# Critical thickness for the appearance of a suppressed second silicide

A silicide can be thermodynamically stable and still fail to grow. In the stack Co | Co₂Si | CoSi | Si, the CoSi layer is built by the flux that passes through it and consumed by the flux that arrives through the Co₂Si. The first flux has a ceiling set by the interfaces of CoSi, while the second falls as the Co₂Si thickens. We derive both fluxes, find the Co₂Si thickness at which the balance changes sign, and convert it into a condition on the deposited metal thickness.

## 1. Stack, conventions and premises

The derivation is written for a metal M and two silicides in the order

$$
\mathrm{M}\;|\;g\;|\;b\;|\;\mathrm{Si},\qquad g=\mathrm{M}_m\mathrm{Si},\quad b=\mathrm{M}_n\mathrm{Si},\quad m>n>0 .
$$

For cobalt, $g$ is Co₂Si with $m=2$ and $b$ is CoSi with $n=1$. The boundaries M/$g$, $g$/$b$ and $b$/Si are numbered 1, 2 and 3.

The layers have thicknesses $x_g$ and $x_b$. One formula unit contains one silicon atom and occupies the volume $\Omega_g$ or $\Omega_b$. The numbers of formula units per unit area are therefore $N_g=x_g/\Omega_g$ and $N_b=x_b/\Omega_b$, and the metal atom densities are $c_g=m/\Omega_g$ and $c_b=n/\Omega_b$. A dot denotes a time derivative.

The fluxes $J_g$ and $J_b$ count metal atoms per unit area and time, relative to the lattice of each layer, and are positive toward the silicon. The chemical potential $\mu$ of the metal is measured from the pure metal, and $\mu_{\mathrm{Si}}$ from pure silicon. Forming one formula unit from the elements releases the Gibbs energy $G_g$ or $G_b$, so both are positive numbers.

The premises are these.

1. The layers are planar, keep the order shown and are held at a uniform, constant temperature $T$. No further phase forms. The silicon supply is unlimited, and so is the metal supply until Section 7.
2. Each silicide has a fixed composition and a Gibbs energy per formula unit that does not depend on its thickness. Interface and strain energies are left out.
3. The metal is the moving species in both layers. Section 4 extends the result to moving silicon.
4. Each boundary contains a reaction plane at which the two adjoining phases are in equilibrium. An atom passes between such a plane and the interior of a layer by a transfer step with a finite rate.
5. The fluxes of diffusion and of transfer are linear in the drop of chemical potential that drives them, with coefficients independent of the layer thicknesses.
6. There is no nucleation barrier. While $b$ is absent, $g$ grows directly on silicon, and a continuous trial layer of $b$ of vanishing thickness can appear between them at any moment. The trial layer obeys premises 1 to 5.

We call $b$ *suppressed* when such a trial layer shrinks.

## 2. Driving force across each layer

A compound is in equilibrium with its constituents when their chemical potentials add up to its Gibbs energy. For the two silicides this reads

$$
m\mu+\mu_{\mathrm{Si}}=-G_g ,\qquad n\mu+\mu_{\mathrm{Si}}=-G_b . \tag{1}
$$

At plane 1 the pure metal is present, so $\mu=0$. At plane 2 both conditions (1) hold, and subtracting them eliminates $\mu_{\mathrm{Si}}$. At plane 3 the second condition holds with $\mu_{\mathrm{Si}}=0$. The metal potentials at the three planes are thus

$$
\mu_1=0,\qquad \mu_2=-\frac{G_g-G_b}{m-n},\qquad \mu_3=-\frac{G_b}{n}. \tag{2}
$$

The driving force across a layer is the drop of $\mu$ between its two planes:

$$
A_g=\mu_1-\mu_2=\frac{G_g-G_b}{m-n},\qquad
A_b=\mu_2-\mu_3=\frac{mG_b-nG_g}{n(m-n)} . \tag{3}
$$

We require both to be positive, which means

$$
\frac{n}{m}\,G_g<G_b<G_g . \tag{4}
$$

The right-hand inequality says that metal and $b$ release Gibbs energy by reacting to $g$. The left-hand one says that the reaction $n\,\mathrm{M}_m\mathrm{Si}+(m-n)\,\mathrm{Si}\to m\,\mathrm{M}_n\mathrm{Si}$ releases Gibbs energy, namely $mG_b-nG_g$. Under (4), then, $b$ is stable against decomposition into $g$ and silicon, and any suppression found below is kinetic.

When $g$ touches silicon directly, the first condition (1) with $\mu_{\mathrm{Si}}=0$ gives $\mu=-G_g/m$ at that boundary. The drop across $g$ is then

$$
\frac{G_g}{m}=A_g+\frac{n}{m}\,A_b , \tag{5}
$$

as substitution of (3) confirms. This exceeds $A_g$. The fate of a trial layer is decided while that layer is in place and fixes the potential at plane 2, so the driving force to use for $g$ in the growth test is $A_g$.

## 3. Flux through one layer

Consider either layer and drop its subscript. Because its composition is fixed, it cannot store metal, and the flux $J$ is the same at every depth $z$. By premise 5 the diffusion flux is

$$
J=-\frac{cD}{k_BT}\,\frac{d\mu}{dz}, \tag{6}
$$

which defines the diffusivity $D$ of the layer; $k_B$ is Boltzmann's constant. With $J$ uniform, $\mu$ falls linearly with depth, and the drop across the interior is $Jk_BT\,x/(cD)$.

For the transfer steps we write $J=c\kappa'\,\Delta\mu'/(k_BT)$ at the entry face and $J=c\kappa''\,\Delta\mu''/(k_BT)$ at the exit face. Here $\Delta\mu'$ and $\Delta\mu''$ are the drops across the two steps, and the coefficients $\kappa'$ and $\kappa''$ have the dimension of a velocity. The same flux passes through entry, interior and exit, and the three drops add up to the driving force:

$$
A=\frac{Jk_BT}{c}\left(\frac1{\kappa'}+\frac{x}{D}+\frac1{\kappa''}\right). \tag{7}
$$

Define the combined interface coefficient $\kappa$ by $1/\kappa=1/\kappa'+1/\kappa''$. Solving (7) for $J$ and restoring the subscript $i=g$ or $b$ gives

$$
J_i=\frac{J_{i0}}{1+x_i/\ell_i},\qquad
J_{i0}=\frac{c_i\kappa_iA_i}{k_BT},\qquad
\ell_i=\frac{D_i}{\kappa_i}. \tag{8}
$$

At the thickness $\ell_i$, half of the driving force is spent on diffusion and half on the interfaces. For $x_i\gg\ell_i$ the flux tends to $c_iD_iA_i/(k_BT\,x_i)$ and is limited by diffusion. For $x_i\to0$ it tends to the interface-limited value $J_{i0}$.

Two consequences of (8) carry the argument. The flux $J_g$ decreases steadily toward zero as $g$ thickens. The flux through $b$ is bounded, however thin that layer is:

$$
J_b\le J_{b0}, \tag{9}
$$

with equality in the limit $x_b\to0$.

## 4. Atom balances and growth rates

At plane 1, metal leaves the film and enters $g$. No silicon arrives there, so no silicide forms at this plane.

At plane 2, metal arrives at the rate $J_g$ and leaves at the rate $J_b$. Let $u$ and $w$ be the numbers of formula units of $g$ and $b$ created there per unit area and time. Conservation of metal and of silicon requires

$$
mu+nw=J_g-J_b,\qquad u+w=0 . \tag{10}
$$

Hence $u=-w=(J_g-J_b)/(m-n)$. For cobalt this is the reaction Co + CoSi → Co₂Si: each cobalt atom that reaches plane 2 and is not passed on destroys one unit of CoSi.

At plane 3, the arriving metal reacts with silicon and creates $b$ at the rate $J_b/n$.

Adding the contributions of the planes gives $\dot N_g=u$ and $\dot N_b=w+J_b/n$. For $g$,

$$
\dot x_g=\frac{\Omega_g}{m-n}\,(J_g-J_b). \tag{11}
$$

For $b$, the two terms in $J_b$ combine through $1/n+1/(m-n)=m/[n(m-n)]$, so that

$$
\dot x_b=\Omega_b\left[\frac{m}{n(m-n)}\,J_b-\frac{1}{m-n}\,J_g\right]
=\frac{\Omega_b\,m}{n(m-n)}\,(J_b-qJ_g). \tag{12}
$$

In the square bracket, the coefficient of $J_b$ is the amount of $b$ formed per unit of its own flux. The coefficient of $J_g$ is the amount of $b$ consumed per unit of flux through $g$. The number $q$ is the ratio of consumption to formation:

$$
q=\frac{1/(m-n)}{m/[n(m-n)]}=\frac{n}{m}<1 . \tag{13}
$$

For Co₂Si and CoSi the balances are $\dot N_g=J_g-J_b$ and $\dot N_b=2J_b-J_g$, and $q=1/2$. To hold its thickness, the CoSi layer must pass on half of the cobalt that reaches it.

### Conservation of metal and release of Gibbs energy

Combining (11) and (12), and using (3) for the second relation, gives

$$
m\dot N_g+n\dot N_b=J_g,\qquad
G_g\dot N_g+G_b\dot N_b=A_gJ_g+A_bJ_b . \tag{14}
$$

The first relation says that the metal bound in the two silicides increases at the rate at which metal leaves the film. The second gives the rate of release of Gibbs energy per unit area. Its right-hand side is positive whatever the sign of $\dot N_b$, so the stack lowers its Gibbs energy even while the stable phase $b$ is being consumed.

### Moving silicon

Let silicon fluxes $S_g$ and $S_b$, positive toward the metal, cross the layers as well. Silicon reaching plane 1 now forms $g$ at the rate $S_g$, and the second equation of (10) becomes $u+w=S_b-S_g$. Solving again gives

$$
u=\frac{J_g-J_b-n(S_b-S_g)}{m-n},\qquad
w=\frac{m(S_b-S_g)-(J_g-J_b)}{m-n}.
$$

The totals $\dot N_g=u+S_g$ and $\dot N_b=w+J_b/n$ reproduce (11) and (12) with $J_g$ replaced by $J_g+mS_g$ and $J_b$ by $J_b+nS_b$. With fluxes counted in these metal equivalents, $q$ is unchanged.

Suppose that silicon moves through $b$ in place of the metal. By (1), its potential falls by $nA_b$ from plane 3 to plane 2, and its density is $1/\Omega_b$. Repeating Section 3 shows that $nS_b$ has the form (8) with $c_b$ replaced by $n^2/\Omega_b$. For $n=1$ this equals $c_b$. The formulas below therefore hold for CoSi whichever of the two species crosses it, provided $D_b$ and $\kappa_b$ refer to that species.

## 5. The critical thickness

Place a trial layer of $b$ under a layer of $g$ of thickness $x_g$. The trial layer carries the flux $J_{b0}$. Inserting this and (8) into (12) gives

$$
\dot x_b\big|_{x_b\to0}=\frac{\Omega_b\,m}{n(m-n)}\left(J_{b0}-\frac{qJ_{g0}}{1+x_g/\ell_g}\right). \tag{15}
$$

The prefactor is positive, so the trial layer grows if and only if

$$
J_{b0}>\frac{qJ_{g0}}{1+x_g/\ell_g}.
$$

Multiplying by the positive quantity $(1+x_g/\ell_g)/J_{b0}$ turns this into $1+x_g/\ell_g>qJ_{g0}/J_{b0}$. Solving for $x_g$, with $\ell_g=D_g/\kappa_g$, gives the condition $x_g>x_c$, where

$$
\boxed{\,x_c=\frac{D_g}{\kappa_g}\left(q\,\frac{J_{g0}}{J_{b0}}-1\right)},\qquad q=\frac nm . \tag{16}
$$

The rate (15) increases monotonically with $x_g$, so this is its single change of sign. For $x_g<x_c$, the bound (9) gives $J_b\le J_{b0}<qJ_g$, and by (12) a layer of $b$ of any thickness shrinks. That step does not use the free nucleation of premise 6. The condition $x_g>x_c$ is thus necessary for the growth of a planar layer under premises 1 to 5, and premise 6 makes it sufficient for the appearance of $b$.

### When there is a suppressed phase

The critical thickness is positive if and only if $qJ_{g0}>J_{b0}$. Evaluating (11) and (12) with both layers vanishingly thin separates three cases.

| Ratio of interface-limited fluxes | Initial behaviour |
|---|---|
| $J_{b0}/J_{g0}<q$ | $g$ grows; $b$ is suppressed until $x_g$ exceeds $x_c$ |
| $q<J_{b0}/J_{g0}<1$ | both layers grow from the start |
| $J_{b0}/J_{g0}>1$ | $b$ grows; a thin layer of $g$ shrinks |

A negative value of (16) therefore means that $b$ is not suppressed. The rest of the text treats the first case.

### Dependence on the layer parameters

From (8), $J_{g0}/J_{b0}=c_g\kappa_gA_g/(c_b\kappa_bA_b)$. Since $qc_g/c_b=\Omega_b/\Omega_g$, equation (16) becomes

$$
x_c=\frac{\Omega_b}{\Omega_g}\,\frac{A_g}{A_b}\,\frac{D_g}{\kappa_b}-\frac{D_g}{\kappa_g}. \tag{17}
$$

A positive $x_c$ is proportional to the diffusivity of $g$, and it rises when the interfaces of $b$ are made slower. The diffusivity $D_b$ is absent, because a layer of vanishing thickness spends none of its driving force on diffusion. As $\kappa_b\to\infty$ the first term vanishes and $x_c$ turns negative. In this model, suppression requires a finite interface coefficient of $b$.

Suppose further that $D_g\propto e^{-E_D/k_BT}$ and $\kappa_b\propto e^{-E_\kappa/k_BT}$, and that the volumes and driving forces do not depend on temperature. The first term of (17) equals $x_c+\ell_g$, and its logarithmic derivative is

$$
\frac{d\ln(x_c+\ell_g)}{dT}=\frac{E_D-E_\kappa}{k_BT^2}.
$$

A hotter isothermal anneal then raises $x_c+\ell_g$ if diffusion through $g$ has the larger activation energy, and lowers it if transfer at the interfaces of $b$ has the larger one.

## 6. Growth beyond the threshold

For a layer of $b$ of finite thickness, the growth condition $J_b>qJ_g$ contains both flux laws (8). Equation (16) gives $qJ_{g0}/J_{b0}=1+x_c/\ell_g$, so the condition can be written

$$
1+\frac{x_b}{\ell_b}<\frac{x_g+\ell_g}{x_c+\ell_g}.
$$

Subtracting 1 from both sides shows that $b$ grows if and only if it is thinner than

$$
x_b^*=\ell_b\,\frac{x_g-x_c}{x_c+\ell_g}. \tag{18}
$$

This limit is zero at the threshold and rises linearly with $x_g$.

To see whether the two layers continue to grow together, define $r=J_b/J_g$. By (11) and (12), both thicken when $q<r<1$. Equation (8) gives $d\ln J_i/dt=-\dot x_i/(x_i+\ell_i)$, and hence

$$
\frac{d\ln r}{dt}=\frac{\dot x_g}{x_g+\ell_g}-\frac{\dot x_b}{x_b+\ell_b}. \tag{19}
$$

At $r=q$ we have $\dot x_b=0$ and $\dot x_g>0$, so $r$ increases. At $r=1$ we have $\dot x_g=0$ and $\dot x_b>0$, so $r$ decreases. The stack starts from $r=q$ at the threshold, enters the interval and cannot leave it through either end. Once $b$ has appeared, both layers thicken for as long as metal is supplied, and $x_b$ stays below $x_b^*$.

The onset itself follows from the same equations. At the threshold $J_b=J_{b0}$ and $J_g=mJ_{b0}/n$, so (11) gives $\dot x_g=\Omega_gJ_{b0}/n$. Now differentiate (12) with respect to time. The term in $\dot J_b$ vanishes because $\dot x_b=0$ at this instant, and $\dot J_g=-J_g\dot x_g/(x_c+\ell_g)$. Therefore

$$
\ddot x_b=\frac{\Omega_b}{m-n}\,\frac{J_g\,\dot x_g}{x_c+\ell_g}
=\frac{m\,\Omega_g\Omega_b\,J_{b0}^2}{n^2(m-n)(x_c+\ell_g)}. \tag{20}
$$

If the threshold is passed at the time $t_c$, the new layer starts with zero velocity and grows as $x_b=\tfrac12\ddot x_b\,(t-t_c)^2$ to leading order in $t-t_c$.

## 7. A metal film of finite thickness

Let the deposited film have thickness $h$ and volume $\Omega_M$ per atom. It holds $h/\Omega_M$ metal atoms per unit area. Each formula unit of $g$ takes $m$ of them, so $g$ cannot become thicker than $x_{\max}$ below. Setting $x_{\max}=x_c$ defines a critical metal thickness $h_c$:

$$
x_{\max}=\frac{\Omega_g\,h}{m\,\Omega_M},\qquad
h_c=\frac{m\,\Omega_M}{\Omega_g}\,x_c . \tag{21}
$$

**For $h>h_c$**, the layer $g$ reaches $x_c$ while a metal thickness $h-h_c$ remains. From then on the two silicides grow together until the metal is used up. During this stage $x_g\le x_{\max}$, so $x_b$ stays below the value of (18) at $x_g=x_{\max}$.

**For $h<h_c$**, the metal is used up first, with $b$ still suppressed. The outer face of $g$ then has no source of metal, and the flux through $g$, which is uniform, drops to zero. With $J_g=0$, equations (11) and (12) become

$$
\dot x_g=-\frac{\Omega_g}{m-n}\,J_b,\qquad
\dot x_b=\frac{\Omega_b\,m}{n(m-n)}\,J_b . \tag{22}
$$

Now $b$ grows at the expense of $g$, whatever the thickness of $g$. The phases form in sequence: first $g$ until the metal is gone, then $b$ until $g$ is gone. Conservation of metal gives the final thickness of $b$ as $\Omega_b h/(n\Omega_M)$.

The threshold (16) thus applies under premises 1 to 6 and the stability condition (4), for as long as unreacted metal feeds the layer $g$.

## 8. Numerical illustration: CoSi suppressed under growing Co₂Si

Take a model of the stack Co | Co₂Si | CoSi | Si, with $m=2$, $n=1$ and $q=1/2$, annealed at 700 K. Every parameter in the following table is assumed, as is the validity of the linear laws of premise 5 at the resulting driving forces. The results are those of this model and are not measured properties of the cobalt silicides.

| Assumed parameter | Co₂Si ($g$) | CoSi ($b$) |
|---|---|---|
| Gibbs energy released per formula unit, $G$ (eV) | 1.2 | 1.0 |
| Volume per formula unit, $\Omega$ (nm³) | 0.033 | 0.022 |
| Diffusivity, $D$ (nm²/s) | 0.1 | 0.01 |
| Interface coefficient, $\kappa$ (nm/s) | 0.02 | 0.0005 |

The volume per atom of the cobalt film is assumed to be 0.011 nm³.

**Driving forces and fluxes.** Equation (3) gives $A_g$ = 0.20 eV and $A_b$ = 0.80 eV. Both are positive, so (4) is satisfied, and CoSi has the larger driving force. From (8), the crossover lengths are $\ell_g$ = 5 nm and $\ell_b$ = 20 nm. The interface-limited fluxes are $J_{g0}$ = 4.02 and $J_{b0}$ = 0.301 atoms per nm² per second.

**Critical thickness.** The ratio $qJ_{g0}/J_{b0}$ is 6.67. It exceeds 1, so CoSi is suppressed at first despite its larger driving force. Equation (16) gives

**$x_c$ = 28.3 nm of Co₂Si.**

The plot below compares the flux $qJ_g$ that CoSi must carry to hold its thickness with its ceiling $J_{b0}$, as functions of the Co₂Si thickness at 700 K and with the assumed parameters. The required flux starts at 2.01 atoms per nm² per second and falls as the Co₂Si thickens, while the ceiling stays at 0.301 in the same unit. To the left of the crossing at $x_c$ a CoSi layer of any thickness shrinks, and to the right of it a trial layer grows.

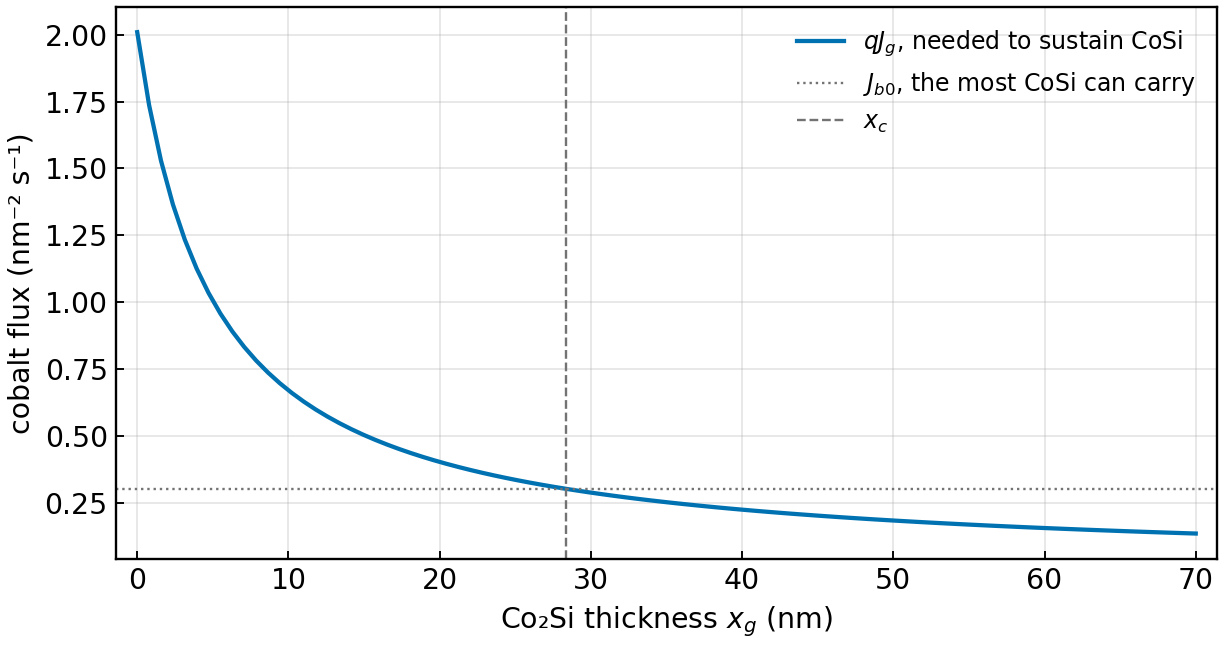

The table shows how the rate (15) of a trial CoSi layer passes through zero. The third column is the flux that CoSi must carry to hold its thickness, divided by the most it can carry.

| $x_g$ (nm) | $J_g$ (nm⁻² s⁻¹) | $qJ_g/J_{b0}$ | $\dot x_b$ (nm/s) | Trial layer |
|---|---|---|---|---|
| 5 | 2.01 | 3.33 | −0.0309 | shrinks |
| 15 | 1.00 | 1.67 | −0.00884 | shrinks |
| 28.3 | 0.603 | 1 | 0 | at threshold |
| 40 | 0.447 | 0.741 | 0.00344 | grows |
| 60 | 0.309 | 0.513 | 0.00646 | grows |

**Cobalt thickness.** By (21), the critical thickness corresponds to $h_c$ = 18.9 nm of deposited cobalt.

A film of 10 nm lies below this value. It yields at most 15 nm of Co₂Si, which is less than $x_c$. CoSi appears after the cobalt is used up, and it then converts the Co₂Si into 20 nm of CoSi.

A film of 30 nm lies above $h_c$. CoSi appears while 11.1 nm of cobalt remains. Just after it appears, (11) gives a Co₂Si growth rate of 0.00995 nm/s. The two silicides then grow together. For this film $x_{\max}$ is 45 nm, so by (18) the CoSi stays thinner than 10 nm until the cobalt is used up.